# Band-overlap tunnel current and peak voltage of an Esaki diode

## Problem

A degenerate p–n junction carries a band-to-band tunnel current.

1. Find the overlap of the bands at forward bias $V$ and integrate the product of the densities of states over it.
2. Derive the current–voltage law for a small occupation difference, with its peak voltage and the voltage at which the current ends.
3. Find where the peak lies when both sides are strongly degenerate and the n side more so.
4. Evaluate the results for a model InGaAs junction with a light electron mass.

## Premises and conventions

- Energies $E$ are electron energies, and $q>0$ is the elementary charge. Forward bias $V>0$ raises the n-side Fermi level above the p-side one: $E_{Fn}-E_{Fp}=qV$.
- $E_c$ is the conduction band edge on the n side and $E_v$ the valence band edge on the p side. The degeneracies $V_n,V_p>0$ are defined by $E_{Fn}=E_c+qV_n$ and $E_{Fp}=E_v-qV_p$. They do not change with bias. Their sum is $V_0=V_n+V_p$.
- Both bands are parabolic, with densities of states proportional to $\sqrt{E-E_c}$ and $\sqrt{E_v-E}$.
- Tunnelling conserves energy, and its transmission is a constant. All constant factors are collected in $A>0$.
- Each side has a Fermi–Dirac occupation at temperature $T$: $f_c$ with $E_{Fn}$, and $f_v$ with $E_{Fp}$.
- $I$ is the band-to-band tunnel current, positive for net electron flow from n to p.

The flow from n to p needs a filled state on the n side and an empty one on the p side; the reverse flow needs the opposite. Since $f_c(1-f_v)-f_v(1-f_c)=f_c-f_v$,

$$I=A\int_{E_c}^{E_v}(f_c-f_v)\sqrt{E-E_c}\,\sqrt{E_v-E}\;dE .$$

## Part 1: the overlap

**Width.** From the definitions,

$$E_v-E_c=(E_{Fp}+qV_p)-(E_{Fn}-qV_n)=q(V_0-V).$$

Write $W=V_0-V$. States of equal energy exist on both sides if $W>0$. For $V\ge V_0$ the integral has no range, so $I=0$ whatever the occupations are.

**Integral.** Measure energy downwards from the valence band edge, $y=(E_v-E)/q$, so that $0\le y\le W$ and $E-E_c=q(W-y)$. Substitute $y=W\sin^2\theta$, with $0\le\theta\le\pi/2$. Then

$$\sqrt{y(W-y)}=W\sin\theta\cos\theta,\qquad dy=2W\sin\theta\cos\theta\,d\theta,$$

and the product is $\tfrac12W^2\sin^2 2\theta\,d\theta$. The mean of $\sin^2 2\theta$ over the range is $1/2$, so

$$\int_{E_c}^{E_v}\sqrt{E-E_c}\sqrt{E_v-E}\,dE=\frac{q^2W^2}{2}\cdot\frac{\pi}{4}=\frac{\pi}{8}\,q^2(V_0-V)^2 .$$

## Part 2: small occupation difference

**Occupation difference.** Let $\bar E=(E_{Fn}+E_{Fp})/2$, $z=(E-\bar E)/kT$ and $w=qV/2kT$. The arguments of the two Fermi functions are $z-w$ and $z+w$, so

$$f_c-f_v=\frac{1}{1+e^{z-w}}-\frac{1}{1+e^{z+w}}=\frac{\sinh w}{\cosh z+\cosh w}.$$

To first order in small $z$ and $w$ this is $w/2=qV/4kT$, which does not depend on $E$.

**Bounds.** Because $\cosh z\ge1$,

$$f_c-f_v\le\frac{\sinh w}{1+\cosh w}=\tanh\frac w2\le\frac w2 .$$

For a lower bound, suppose $qV_n\le\delta kT$ and $qV_p\le\delta kT$. Inside the overlap $z$ runs from $q(V/2-V_n)/kT$ to $q(V_p-V/2)/kT$, so $|z|\le\delta$. For $0<V<V_0$ also $w\le\delta$. With $\sinh w\ge w$ this gives

$$\frac{1}{\cosh\delta}\,\frac{qV}{4kT}\le f_c-f_v\le\frac{qV}{4kT}.$$

**Current.** Integrating these bounds with the result of Part 1 gives $I_{\rm lin}/\cosh\delta\le I\le I_{\rm lin}$, where

$$I_{\rm lin}=K\,V\,(V_0-V)^2,\qquad K=\frac{\pi}{8}\,\frac{Aq^3}{4kT}.$$

This is the Karlovsky law. The condition for $I\to I_{\rm lin}$ is $\delta\to0$: both degeneracies small against $kT/q$. The upper bound $I\le I_{\rm lin}$ needs no such condition.

**Peak.** With $u=V/V_0$ the law reads $I_{\rm lin}=KV_0^3\,u(1-u)^2$, and the product rule gives

$$\frac{dI_{\rm lin}}{dV}=KV_0^2\left[(1-u)^2-2u(1-u)\right]=KV_0^2(1-u)(1-3u).$$

For $0<V<V_0$ the slope is positive below $V_0/3$ and negative above it. Hence

$$V_{\rm peak}=\frac{V_n+V_p}{3},\qquad I_{\rm peak}=\frac{4}{27}KV_0^3 .$$

As $\delta\to0$ the bounds make $I/I_{\rm peak}$ converge uniformly in $V/V_0$ to a curve with this single maximum, so the peak position of $I$ converges to $V_0/3$ as well.

**Steepest fall.** The slope $KV_0^2(1-4u+3u^2)$ is a parabola with its minimum at $V=2V_0/3$, where it equals $-KV_0^2/3$. The slope at $V=0$ is $KV_0^2$. The most negative differential conductance therefore has one third of the magnitude of the zero-bias conductance.

## Part 3: strongly degenerate sides

With $qV_n\gg kT$ the condition of Part 2 is not met, and the occupation difference must stay inside the integral. In the variable $y$,

$$I=Aq^2J(V),\qquad J(V)=\int_0^W(f_c-f_v)\sqrt{y(W-y)}\,dy .$$

Take the limit $kT\to0$ at fixed $V_n>V_p$. Then $f_c-f_v$ tends to 1 between the Fermi levels and to 0 outside them. The Fermi levels lie at $y=V_p-V$ (n side) and $y=V_p$ (p side). There are three ranges of bias.

- $0<V<V_p$: the integral runs from $V_p-V$ to $V_p$.
- $V_p\le V\le V_n$: it runs from 0 to $V_p$. The limits are fixed and the integrand falls as $V$ rises, so $J$ falls.
- $V_n\le V<V_0$: it covers the whole overlap, so $J=\pi W^2/8$, which falls.

The maximum therefore lies in the first range or at its upper end. There, differentiating the lower limit and the integrand gives

$$\frac{dJ}{dV}=\sqrt{V_n(V_p-V)}-\frac12\int_{V_p-V}^{V_p}\sqrt{\frac{y}{W-y}}\;dy .$$

The first term falls with $V$. The integral grows, since its range widens and its integrand increases. The slope is positive at $V=0$ and negative as $V\to V_p$, so it has one zero, and this zero is the peak:

$$V_{\rm peak}<V_p\qquad(kT\to0,\;V_n>V_p).$$

**Equation for the peak.** With $y=W\sin^2\theta$ the second term becomes

$$\frac12\int\sqrt{\frac{y}{W-y}}\,dy=W\int\sin^2\theta\,d\theta=\frac W2\left(\theta-\sin\theta\cos\theta\right).$$

The limits are $\theta_1=\arcsin\sqrt{(V_p-V)/W}$ and $\theta_2=\arcsin\sqrt{V_p/W}$. They give $W\sin\theta_1\cos\theta_1=\sqrt{V_n(V_p-V)}$ and $W\sin\theta_2\cos\theta_2=\sqrt{V_p(V_n-V)}$. Setting the slope to zero and multiplying by 2 leaves

$$\sqrt{V_n(V_p-V)}+\sqrt{V_p(V_n-V)}=(V_0-V)(\theta_2-\theta_1).$$

**Consequence.** If $V_n>2V_p$, then $V_p<V_0/3$. In the cold limit the peak of such a junction lies below one third of the summed degeneracies. The end of the current stays at $V_0$, because Part 1 did not use the occupations.

## Part 4: numerical illustration

**Model junction.** The InGaAs junction is at $T=$ 300 K. The following parameters are assumed: degeneracies $V_n=$ 0.40 V and $V_p=$ 0.08 V, an electron mass of 0.041 $m_e$ and a hole mass of 0.45 $m_e$, where $m_e$ is the free-electron mass. The results belong to this model.

**Carrier densities.** For a parabolic band of mass $m$ with spin degeneracy 2, and a Fermi level $\eta kT$ inside the band,

$$n=2\left(\frac{m\,kT}{2\pi\hbar^2}\right)^{3/2}F_{1/2}(\eta),\qquad F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}} .$$

With $\eta=qV_n/kT=$ 15.5 the electron density is 9.59 × 10¹⁸ cm$^{-3}$. With $\eta=qV_p/kT=$ 3.09 the hole density is 3.53 × 10¹⁹ cm$^{-3}$. The light mass gives the n side the larger degeneracy at the smaller carrier density.

**End of the current.** $V_0=V_n+V_p=$ 0.480 V.

**Peak.** Since $qV_n/kT=$ 15.5 is not small against 1, the small-difference condition fails, and the peak has to be taken from the full integral. With $y=W\sin^2\theta$,

$$J(V)=\frac{W^2}{2}\int_0^{\pi/2}\frac{\sinh w\;\sin^2 2\theta}{\cosh z+\cosh w}\,d\theta,\qquad z=\frac{q}{kT}\left(V_p-\frac V2-W\sin^2\theta\right).$$

Numerical maximisation over $V$ gives the second row of the table.

| Occupation difference | Peak voltage (V) |
|---|---|
| cold limit | 0.0796 |
| full Fermi functions at 300 K | 0.119 |
| linear form, one third of $V_0$ | 0.160 |

The full result lies between the two limiting forms.

Forward bias, as the fraction $V/V_0$, is varied at fixed $T=$ 300 K, $V_n=$ 0.40 V and $V_p=$ 0.08 V, and each current is divided by its own maximum. The peak moves from $V/V_0=$ 0.166 in the cold limit to 0.248 with the full Fermi functions and to 1/3 in the linear form. All three currents end at $V=V_0$.

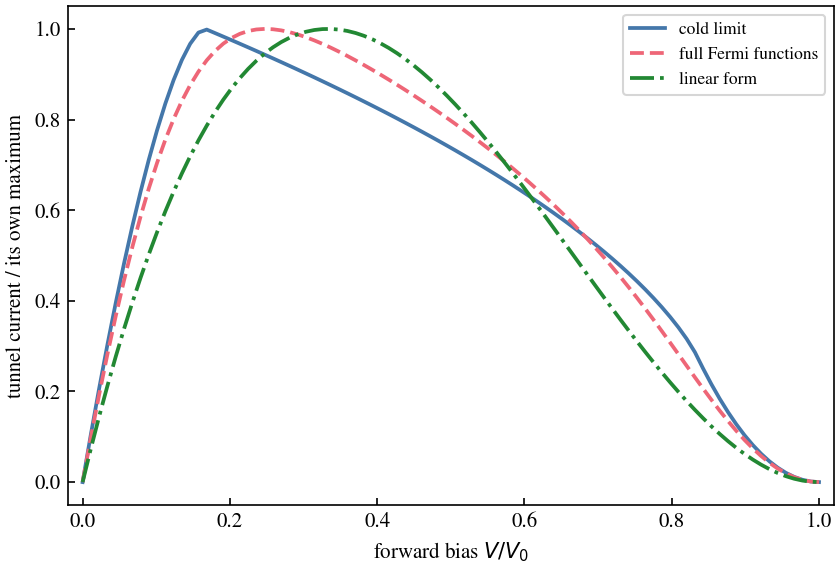

**Peak current.** The linear law gives $I_{\rm peak}=\tfrac{4}{27}KV_0^3$, and the full integral gives $Aq^2J(V_{\rm peak})$. The constant $A$ cancels in their ratio, which is 7.04. It is larger than 1, as the bound $I\le I_{\rm lin}$ requires.

**Answer.** The model junction has its tunnel-current peak at 0.119 V, and its band-to-band current ends at 0.480 V.